# Quadratic Stark shift of the contact coupling of a hydrogenic centre

## Statement

A hydrogenic centre is an electron of mass $m_*$ bound to a point charge $+e$ in a medium of relative permittivity $\varepsilon$. The electron spin $\mathbf S$ couples to the spin $\mathbf I$ of the nucleus at the centre through the contact term $A\,\mathbf S\cdot\mathbf I$, where $A$ is proportional to the electron density $|\psi(0)|^2$ at the nucleus. The units of length, energy and electric field of the centre are

$$a_*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m_*e^2},\qquad E_*=2\,\mathrm{Ry}_*=\frac{\hbar^2}{m_*a_*^2}=\frac{e^2}{4\pi\varepsilon_0\varepsilon a_*},\qquad F_*=\frac{E_*}{ea_*}. \tag{1}$$

A static uniform electric field of strength $F$ is measured by $f=F/F_*$. The zero-field wave function and coupling are $\psi_0$ and $A_0$. Under the premises of the next section, four results hold.

**Contact density.** The field lowers the density of the normalised ground state at the nucleus:

$$|\psi(0)|^2=|\psi_0(0)|^2\left[1-\frac{31}{2}\left(\frac{eFa_*}{2\,\mathrm{Ry}_*}\right)^2+O(f^4)\right]. \tag{2}$$

**Contact coupling.** To second order in the field, the change $\Delta A=A-A_0$ is

$$\frac{\Delta A}{A_0}=\eta F^2,\qquad \eta=-\frac{31}{2F_*^2}=-\frac{31}{2}\left(\frac{ea_B}{E_h}\right)^2\varepsilon^6\left(\frac{m_e}{m_*}\right)^4, \tag{3}$$

where $a_B$ is the Bohr radius, $E_h$ the Hartree energy and $m_e$ the free electron mass.

**Linear term.** A term linear in the applied field requires that inversion symmetry about the nucleus be broken. A uniform internal field $\mathbf F_i$ breaks it and gives

$$\frac{A(\mathbf F)-A(\mathbf F=0)}{A_0}=\eta\left(2\,\mathbf F_i\cdot\mathbf F+F^2\right). \tag{4}$$

**Free hydrogen atom.** With the field along $z$, the hyperfine spin Hamiltonian to second order in $f$ is

$$H_s=A\,\mathbf S\cdot\mathbf I+b\,(3S_zI_z-\mathbf S\cdot\mathbf I),\qquad b=\frac{47}{160}\,A_0f^2. \tag{5}$$

The maser line is the transition between the singlet and the triplet state of zero spin projection on a weak magnetic field. If that field makes an angle $\beta$ with the electric field, the Stark shift of the line is

$$\frac{\Delta\nu}{\nu_0}=-\left[\frac{31}{2}+\frac{47}{160}\,P_2(\cos\beta)\right]f^2,\qquad \nu_0=\frac{A_0}{h}, \tag{6}$$

with the Legendre polynomial $P_2(x)=(3x^2-1)/2$.

## Premises and conventions

SI units are used, $e$ is positive, and spins are measured in units of $\hbar$, so that $A$ and $b$ are energies.

**P1. Orbital motion.** The motion is nonrelativistic and the nucleus is a point. With the electric field along $+z$, the Hamiltonian is

$$H=-\frac{\hbar^2}{2m_*}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}+eFz. \tag{7}$$

For the free hydrogen atom, $\varepsilon=1$, $\mathbf r$ is the position of the electron relative to the proton, and $m_*=m_em_p/(m_e+m_p)$ is the reduced mass. The atom is neutral, so the uniform field exerts no force on its centre of mass, which is taken at rest. For a model donor in a semiconductor, $\psi$ is the envelope function in a single isotropic parabolic band, $\varepsilon$ and $m_*$ are constants, and $F$ is the macroscopic field inside the medium.

**P2. Weak electric field.** The field satisfies $f\ll1$. The state is defined by the Rayleigh–Schrödinger series in $f$ that starts from the nondegenerate 1s state, each term being square integrable and finite at the origin. The symbol $O(f^n)$ refers to the terms of this series. Field ionisation is excluded from the model.

**P3. Hyperfine interaction in first order.** The spin Hamiltonian is the average of the hyperfine operator over the orbital state of (7). For the free atom, the magnetic moments are $-g_e\mu_B\mathbf S$ and $+g_n\mu_N\mathbf I$ with positive $g$ factors, and the operator is the sum of the Fermi contact and dipolar terms:

$$H_{\rm hf}=C\left[\frac{8\pi}{3}\,\delta(\mathbf r)\,\mathbf S\cdot\mathbf I+\frac{3(\mathbf S\cdot\mathbf n)(\mathbf I\cdot\mathbf n)-\mathbf S\cdot\mathbf I}{r^3}\right],\qquad C=\frac{\mu_0}{4\pi}\,g_e\mu_B\,g_n\mu_N. \tag{8}$$

Here $\mathbf n=\mathbf r/r$, and the dipolar term is integrated over angles first. The contact coupling is therefore $A=(8\pi/3)\,C\,|\psi(0)|^2$. For the model donor, $A$ is taken to be $|\psi(0)|^2$ times a factor independent of the field.

**P4. Weak magnetic field.** For the maser line, $S=I=1/2$, and a magnetic field $B$ along the unit vector $\mathbf u$ acts on the spins and leaves the orbital state unchanged. The Zeeman energies $\zeta_\pm=(g_e\mu_B\pm g_n\mu_N)B$ satisfy $b\ll\zeta_\pm\ll A_0$. The Stark shift is the difference between the line frequencies with and without the electric field at fixed $B$.

## Proof

### 1. Reduced units

In steps 1 to 5, lengths are measured in $a_*$, energies in $E_*$ and wave functions in $a_*^{-3/2}$. By (1), the Hamiltonian (7) becomes

$$H=H_0+fz,\qquad H_0=-\frac12\nabla^2-\frac1r,\qquad z=r\cos\theta .$$

The normalised ground state of $H_0$ is $\psi_0=e^{-r}/\sqrt\pi$, with energy $W_0=-1/2$. Angle brackets denote averages over the density $\psi_0^2$. The radial moments follow from Euler's integral:

$$\langle r^n\rangle=4\int_0^\infty r^{n+2}e^{-2r}\,dr=\frac{(n+2)!}{2^{n+1}}. \tag{9}$$

| $n$ | −1 | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|---|
| $\langle r^n\rangle$ | 1 | 1 | 3/2 | 3 | 15/2 | 45/2 |

Since $\psi_0$ is spherical, the average of a product of a radial and an angular function factorises. For the Legendre polynomials $P_l=P_l(\cos\theta)$ we use

$$\langle P_lP_{l'}\rangle=\frac{\delta_{ll'}}{2l+1},\qquad \cos^2\theta=\frac13+\frac23P_2. \tag{10}$$

### 2. The Dalgarno–Lewis equations

Expand an unnormalised eigenfunction and its energy as

$$\phi=\psi_0+f\phi_1+f^2\phi_2+\dots,\qquad W=W_0+fW_1+f^2W_2+\dots,$$

with real functions $\phi_k$ and the convention $\langle\psi_0|\phi_k\rangle=0$. Equating powers of $f$ in $H\phi=W\phi$ gives

$$(H_0-W_0)\,\phi_1=(W_1-z)\,\psi_0,$$

$$(H_0-W_0)\,\phi_2=(W_1-z)\,\phi_1+W_2\,\psi_0 .$$

The left sides are orthogonal to $\psi_0$, because $H_0$ is Hermitian and $(H_0-W_0)\psi_0=0$. Projection on $\psi_0$ thus gives $W_1=\langle z\rangle=0$ and $W_2=\langle\psi_0|z|\phi_1\rangle$.

Two admissible solutions of either equation differ by an eigenfunction of $H_0$ with energy $W_0$. The ground state is nondegenerate, so this difference is a multiple of $\psi_0$, and the orthogonality convention removes it. A solution found by an ansatz is therefore the required one.

The Dalgarno–Lewis substitution is $\phi_k=u_k\psi_0$. For any function $u$, the product rule and $\nabla\psi_0=-\mathbf n\,\psi_0$ give

$$\nabla^2(u\psi_0)=u\,\nabla^2\psi_0+\psi_0\left(\nabla^2u-2\,\frac{\partial u}{\partial r}\right).$$

In $(H_0-W_0)(u\psi_0)$, the terms in which $u$ is not differentiated cancel by the Schrödinger equation for $\psi_0$. What remains is

$$(H_0-W_0)(u\psi_0)=\psi_0\,\mathcal Lu,\qquad \mathcal L=-\frac12\nabla^2+\frac{\partial}{\partial r}.$$

The two perturbation equations become

$$\mathcal Lu_1=-r\cos\theta,\qquad \mathcal Lu_2=-r\cos\theta\;u_1+W_2, \tag{11}$$

with $\langle u_1\rangle=\langle u_2\rangle=0$. From $\nabla^2(r^nP_l)=[n(n+1)-l(l+1)]\,r^{n-2}P_l$ it follows that

$$\mathcal L\,(r^nP_l)=\left[n\,r^{n-1}+\frac{l(l+1)-n(n+1)}{2}\,r^{n-2}\right]P_l. \tag{12}$$

The operator $\mathcal L$ preserves $l$ and lowers the power of $r$, so each angular component of (11) can be solved by matching the coefficients of a polynomial.

### 3. First order

The source of the first equation in (11) has $l=1$. By (12),

$$\mathcal L(rP_1)=P_1,\qquad \mathcal L(r^2P_1)=(2r-2)P_1 .$$

The ansatz $u_1=(p_1r+p_2r^2)P_1$ requires $2p_2=-1$ and $p_1-2p_2=0$. Hence

$$u_1=-\left(r+\frac{r^2}{2}\right)\cos\theta. \tag{13}$$

Its angular average is zero, so $\langle u_1\rangle=0$ is met. It vanishes at $r=0$, so the amplitude at the nucleus has no first-order change.

With (9) and $\langle\cos^2\theta\rangle=1/3$, the second-order energy is

$$W_2=\langle z\,u_1\rangle=-\frac13\left(\langle r^2\rangle+\frac12\langle r^3\rangle\right)=-\frac13\left(3+\frac{15}{4}\right)=-\frac94,$$

and the squared norm of the first-order function is

$$\langle u_1^2\rangle=\frac13\left(\langle r^2\rangle+\langle r^3\rangle+\frac14\langle r^4\rangle\right)=\frac13\left(3+\frac{15}{2}+\frac{45}{8}\right)=\frac{43}{8}. \tag{14}$$

### 4. Second order

Inserting (13) and $W_2$ into the second equation of (11), and splitting $\cos^2\theta$ by (10), gives

$$\mathcal Lu_2=\left(\frac{r^3}{6}+\frac{r^2}{3}-\frac94\right)+\left(\frac{r^3}{3}+\frac{2r^2}{3}\right)P_2 .$$

The source has an s part and a d part, so we write $u_2=s(r)+d(r)P_2$.

**The s part.** For $l=0$, equation (12) gives $\mathcal L\,1=0$ and

$$\mathcal Lr=1-\frac1r,\qquad \mathcal Lr^2=2r-3,\qquad \mathcal Lr^3=3r^2-6r,\qquad \mathcal Lr^4=4r^3-10r^2 .$$

Put $s=c_0+c_1r+c_2r^2+c_3r^3+c_4r^4$ and match the powers of $r$ from the highest downward.

| Power | Condition | Result |
|---|---|---|
| $r^3$ | $4c_4=1/6$ | $c_4=1/24$ |
| $r^2$ | $3c_3-10c_4=1/3$ | $c_3=1/4$ |
| $r^1$ | $2c_2-6c_3=0$ | $c_2=3/4$ |
| $r^0$ | $c_1-3c_2=-9/4$ | $c_1=0$ |
| $r^{-1}$ | $-c_1=0$ | satisfied |

The last two conditions agree, which confirms the value $W_2=-9/4$. The constant $c_0$ is fixed by $\langle u_2\rangle=0$. The d part averages to zero over angles, so

$$c_0=-\left(\frac34\langle r^2\rangle+\frac14\langle r^3\rangle+\frac1{24}\langle r^4\rangle\right)=-\left(\frac94+\frac{15}{8}+\frac{15}{16}\right)=-\frac{81}{16}.$$

**The d part.** For $l=2$, equation (12) gives

$$\mathcal L(r^2P_2)=2rP_2,\qquad \mathcal L(r^3P_2)=(3r^2-3r)P_2,\qquad \mathcal L(r^4P_2)=(4r^3-7r^2)P_2 .$$

With $d=d_2r^2+d_3r^3+d_4r^4$, the conditions are $4d_4=1/3$, $3d_3-7d_4=2/3$ and $2d_2-3d_3=0$. They give in turn $d_4=1/12$, $d_3=5/12$ and $d_2=5/8$. The complete second-order factor is

$$u_2=-\frac{81}{16}+\frac{3r^2}{4}+\frac{r^3}{4}+\frac{r^4}{24}+\left(\frac{5r^2}{8}+\frac{5r^3}{12}+\frac{r^4}{12}\right)P_2. \tag{15}$$

Both $u_1\psi_0$ and $u_2\psi_0$ are finite at the origin and square integrable, as P2 requires.

### 5. Normalisation and the density at the nucleus

The corrections are orthogonal to $\psi_0$, so (14) gives

$$\langle\phi|\phi\rangle=1+\frac{43}{8}f^2+O(f^3).$$

The normalised density is $|\psi|^2=\phi^2/\langle\phi|\phi\rangle$. Squaring $\phi$ and expanding the reciprocal of the norm yields

$$|\psi|^2=\psi_0^2\left[1+2fu_1+f^2\left(u_1^2+2u_2-\frac{43}{8}\right)+O(f^3)\right]. \tag{16}$$

At the nucleus $u_1=0$ and $u_2=-81/16$, so

$$\frac{|\psi(0)|^2}{|\psi_0(0)|^2}=1-\left(\frac{81}{8}+\frac{43}{8}\right)f^2+O(f^3)=1-\frac{31}{2}f^2+O(f^3).$$

The term $81/8$ comes from the interference of $\psi_0$ with the second-order s admixture. The term $43/8$ is the probability transferred to the first-order p admixture, which has a node at the nucleus. Since $f=eFa_*/(2\,\mathrm{Ry}_*)$, this is (2), apart from the absence of the cubic term, which step 7 proves.

### 6. The coupling constant and its scaling

By P3, $A$ is $|\psi(0)|^2$ times a factor independent of the field. The factor cancels in the ratio, leaving $\Delta A/A_0=-(31/2)F^2/F_*^2$. The definitions (1) give

$$a_*=a_B\,\varepsilon\,\frac{m_e}{m_*},\qquad E_*=\frac{E_h}{\varepsilon^2}\,\frac{m_*}{m_e},\qquad F_*=\frac{E_h}{ea_B}\,\frac{1}{\varepsilon^3}\left(\frac{m_*}{m_e}\right)^2 .$$

Inserting the last expression proves (3). The coefficient $\eta$ is negative, scales as $\varepsilon^6/m_*^4$, and is independent of the nuclear moment.

### 7. Inversion symmetry and the linear term

Let $\Pi$ be the inversion $\mathbf r\to-\mathbf r$ about the nucleus. It commutes with $H_0$ and reverses $z$, so $\Pi H(f)\Pi=H(-f)$. Applied to the series for $f$, it therefore produces a solution for $-f$. This solution starts from the same even function $\psi_0$ and obeys the same orthogonality convention. The uniqueness argument of step 2 applies at every order and gives

$$\phi(-\mathbf r;f)=\phi(\mathbf r;-f).$$

Setting $\mathbf r=0$ shows that $\phi(0;f)$ is even in $f$. Squaring and integrating shows that the norm is even as well. All odd powers of $f$ thus vanish in $|\psi(0)|^2$, which completes the proof of (2).

The same argument holds for any zero-field Hamiltonian that commutes with $\Pi$ and has a nondegenerate ground state with $\psi_0(0)\neq0$. Such a state has a definite parity, and its nonzero value at the origin makes it even. In particular, a homogeneous strain that enters as an anisotropic mass tensor produces no linear term, because the kinetic energy remains quadratic in the momentum. For a nondegenerate ground state, a linear term therefore requires broken inversion symmetry.

Now add a uniform internal field $\mathbf F_i$, with both $|\mathbf F_i|$ and $|\mathbf F+\mathbf F_i|$ small compared with $F_*$. The Hamiltonian is (7) with the total field in place of the applied one. Since $H_0$ is isotropic, (3) applies for any direction of the total field:

$$A(\mathbf F)=A_0\left[1+\eta\,|\mathbf F+\mathbf F_i|^2\right].$$

Subtracting the value at $\mathbf F=0$ gives (4). The maximum of the coupling is displaced from zero applied field to $\mathbf F=-\mathbf F_i$.

### 8. The induced dipolar coupling of the free atom

In ordinary units $|\psi_0(0)|^2=1/(\pi a_*^3)$, so P3 gives

$$A_0=\frac{8C}{3a_*^3}. \tag{17}$$

The dipolar term of (8) contains the tensor $(3n_in_j-\delta_{ij})/r^3$. The density (16) is symmetric about $z$, so the average of this tensor is diagonal, with equal $xx$ and $yy$ elements. The tensor is traceless, and its $zz$ element is $2P_2/r^3$. Its averaged diagonal is therefore $(-Q,-Q,2Q)/a_*^3$, where in reduced units

$$Q=\int|\psi|^2\,\frac{P_2}{r^3}\,d^3r .$$

The dipolar term becomes $b\,(2S_zI_z-S_xI_x-S_yI_y)=b\,(3S_zI_z-\mathbf S\cdot\mathbf I)$, with $b=CQ/a_*^3$.

By the orthogonality relation in (10), $Q$ selects the $P_2$ component of the bracket in (16). From (13) and (15), this component is $f^2w(r)P_2$, with

$$w(r)=\frac23\left(r+\frac{r^2}{2}\right)^2+2d(r)=\frac{23}{12}r^2+\frac32r^3+\frac13r^4 .$$

Using $\langle P_2^2\rangle=1/5$ and the moments (9),

$$Q=\frac{f^2}{5}\left(\frac{23}{12}\langle r^{-1}\rangle+\frac32+\frac13\langle r\rangle\right)=\frac{f^2}{5}\cdot\frac{47}{12}=\frac{47}{60}f^2 .$$

By (17), $C/a_*^3=3A_0/8$. Hence $b=(3/8)(47/60)A_0f^2=(47/160)A_0f^2$, which proves (5).

### 9. The maser line

Let $\mathbf J=\mathbf S+\mathbf I$, and label the spin states $|J,M\rangle$ by the projection $M$ on $\mathbf u$. The operator $\mathbf S\cdot\mathbf I$ equals $1/4$ in the triplet and $-3/4$ in the singlet, so the contact term separates them by $A$.

For two spins 1/2, $J_z^2=\tfrac12+2S_zI_z$ and $\mathbf J^2=\tfrac32+2\,\mathbf S\cdot\mathbf I$. Therefore

$$3S_zI_z-\mathbf S\cdot\mathbf I=\frac12\left(3J_z^2-\mathbf J^2\right).$$

This operator annihilates the singlet. To evaluate it in $|1,0\rangle$, write $J_z=J_u\cos\beta+J_v\sin\beta$, where $\mathbf v$ is a unit vector perpendicular to $\mathbf u$ in the plane of the two fields. Since $J_u|1,0\rangle=0$, every term containing $J_u$ has zero expectation value. The two components perpendicular to $\mathbf u$ share $\mathbf J^2=2$ equally, so $J_v^2$ has expectation value 1. The dipolar energy of $|1,0\rangle$ is thus

$$\frac b2\left(3\sin^2\beta-2\right)=-b\,P_2(\cos\beta).$$

The Zeeman Hamiltonian can be written as

$$H_Z=g_e\mu_BB\,S_u-g_n\mu_NB\,I_u=\frac{\zeta_-}{2}\,J_u+\frac{\zeta_+}{2}\,(S_u-I_u).$$

Its first term displaces $|1,\pm1\rangle$ by $\pm\zeta_-/2$. Because $b\ll\zeta_-$, the dipolar elements that connect these states with $|1,0\rangle$ act in second order in $b$, which is fourth order in $f$. Its second term connects $|1,0\rangle$ with $|0,0\rangle$ through the matrix element $\zeta_+/2$. Diagonalising this two-state block gives

$$h\nu=\sqrt{\left[A-b\,P_2(\cos\beta)\right]^2+\zeta_+^2}.$$

Expansion to first order in $\Delta A$ and $b$ at fixed $B$ yields

$$h\,\Delta\nu=\frac{\Delta A-b\,P_2(\cos\beta)}{\sqrt{1+\zeta_+^2/A_0^2}}. \tag{18}$$

To leading order in $\zeta_+/A_0$ the denominator is 1, and inserting (3) and (5) proves (6). Since $P_2(\cos\beta)$ lies between $-1/2$ and 1, the line moves to lower frequency for every orientation. At $\cos^2\beta=1/3$ the dipolar part vanishes, and the fractional shift of the line equals $\Delta A/A_0$.

## Numerical illustration: a hydrogen atom in a maser

Free hydrogen atoms are exposed to an electric field $F$ = 10⁶ V/m and a magnetic field $B$ = 10⁻⁷ T. With $\varepsilon=1$ and the reduced mass, (1) gives $a_*$ = 0.05295 nm and $F_*$ = 5.137 × 10¹¹ V/m. The reduced field is $f$ = 1.95 × 10⁻⁶, which satisfies P2.

Equation (3) gives $\eta$ = −5.87 × 10⁻²³ m²/V², so the contact coupling changes by the fraction $\Delta A/A_0$ = −5.87 × 10⁻¹¹. By the scaling in (3), a model donor with the assumed parameters $\varepsilon$ = 12 and $m_*/m_e$ = 0.3 has a coefficient 3.68 × 10⁸ times that of the atom, and reaches the same fractional change at 52.1 V/m.

To convert the shift of the atom into a frequency, take an assumed nuclear $g$ factor $g_n$ = 5.6; the frequencies that follow are those of this model. Equation (17) gives $\nu_0$ = 1.42 GHz. The contact shift is $\Delta A/h$ = −0.0837 Hz, and the induced dipolar coupling is $b/h$ = 0.00159 Hz. The ratios $b/\zeta_-$ = 5.67 × 10⁻⁷ and $\zeta_+/A_0$ = 1.97 × 10⁻⁶ satisfy P4. Equation (6) then gives the following shifts of the maser line.

| Orientation of the two fields | Bracket in (6) | $\Delta\nu/\nu_0$ | $\Delta\nu$ (Hz) |
|---|---|---|---|
| parallel | 15.79 | −5.99 × 10⁻¹¹ | −0.0852 |
| $\beta$ = 54.7° | 15.50 | −5.87 × 10⁻¹¹ | −0.0837 |
| perpendicular | 15.35 | −5.82 × 10⁻¹¹ | −0.0829 |

The middle row is the contact shift by itself. The dipolar coupling increases the magnitude of the shift by 1.9 % for parallel fields and reduces it by 0.95 % for perpendicular fields.

How does the shift of the maser line change as the magnetic field is turned away from the electric field? The plot shows $\Delta\nu$ from (6) against $\beta$ at $F$ = 10⁶ V/m, with the contact shift $\Delta A/h$ as a horizontal line. The shift stays negative and varies only from −0.0852 Hz for parallel fields to −0.0829 Hz for perpendicular fields, crossing the contact value at $\beta$ = 54.7°, where the dipolar part changes sign.

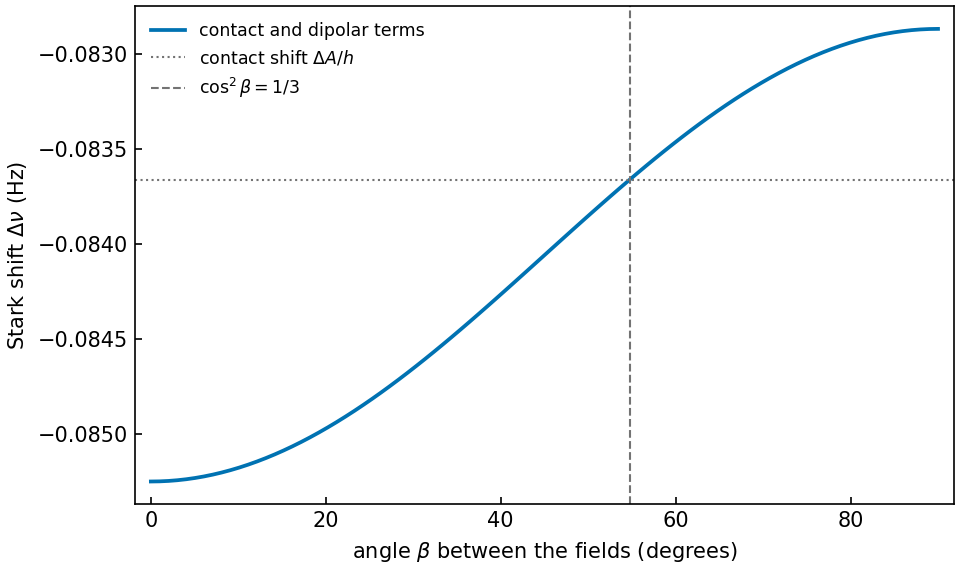

